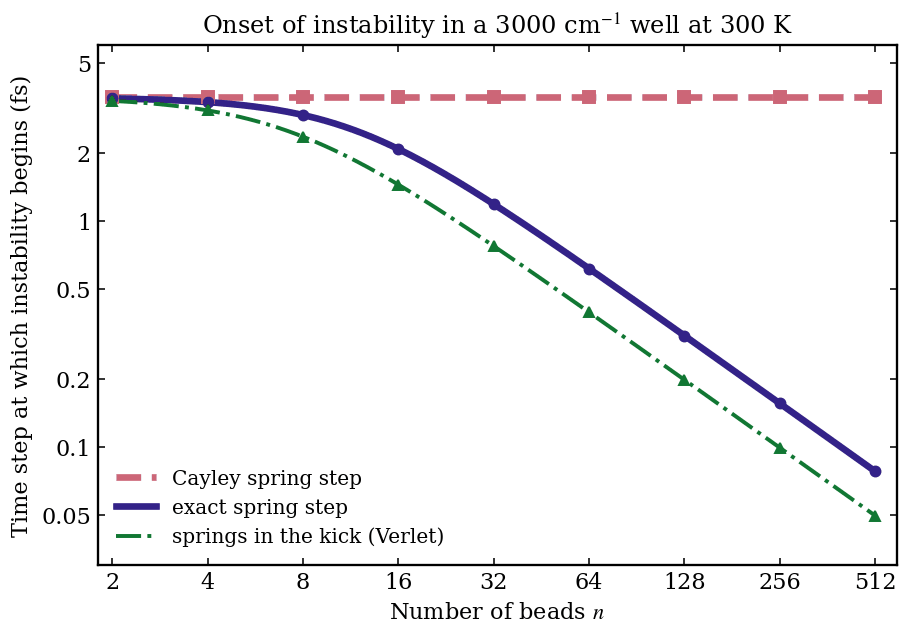

Many expect that integrating the ring-polymer springs exactly removes their limit on the time step. The blue curve would then level off as beads are added. Instead it keeps falling, alongside the green one. What does exactness buy?

**Derivation.** Take $n$ beads at inverse temperature $\beta$ in a harmonic well of squared frequency $\Lambda$, without a thermostat. Each step of length $h$ is a half kick from the well, a free spring step and another half kick. In scaled phase space the spring step rotates a mode of spring frequency $\omega$ by an angle $\phi$, and half the trace of the full step is

$$A=\cos\phi-\frac{h\Lambda}{2\omega}\sin\phi .$$

Instability begins at $A=-1$, that is, at

$$\cot\frac{\phi}{2}=\frac{h\Lambda}{2\omega}.$$

The stiffest mode, with $\omega_{\max}=2n/\beta\hbar$ for even $n$, sets the onset.

*Exact step:* $\phi=\omega h$. The cotangent is positive, so $h<\pi/\omega_{\max}$. The right-hand side is then below $\pi\Lambda/2\omega_{\max}^2$, which vanishes as $n$ grows. Hence $h\to\pi/\omega_{\max}$.

*Springs in the kick:* this is Verlet with total frequency $\sqrt{\omega_{\max}^2+\Lambda}$, so $h=2/\sqrt{\omega_{\max}^2+\Lambda}\to2/\omega_{\max}$.

Both limits fall as $1/n$, and their ratio tends to $\pi/2$. At equal time step, exactness therefore buys only $\pi/2$ times as many beads. $\square$

**Test.** Start at the green triangle at $n=256$ and move horizontally right until you meet the blue curve. That distance is the gain in beads. Markers are one doubling apart, so the prediction is $\log_2(\pi/2)\approx0.65$ of a marker spacing. You do meet the curve about two thirds of the way to $n=512$: exactness buys less than one doubling.

**What does remove the limit.** One line in the figure ignores $n$ altogether: the dashed one. Its Cayley step has $\tan(\phi/2)=\omega h/2$, which turns the onset condition into $2/(\omega h)=h\Lambda/2\omega$. The spring frequency cancels, leaving $h=2/\sqrt\Lambda$. The price is accuracy, since the stiff modes rotate too slowly.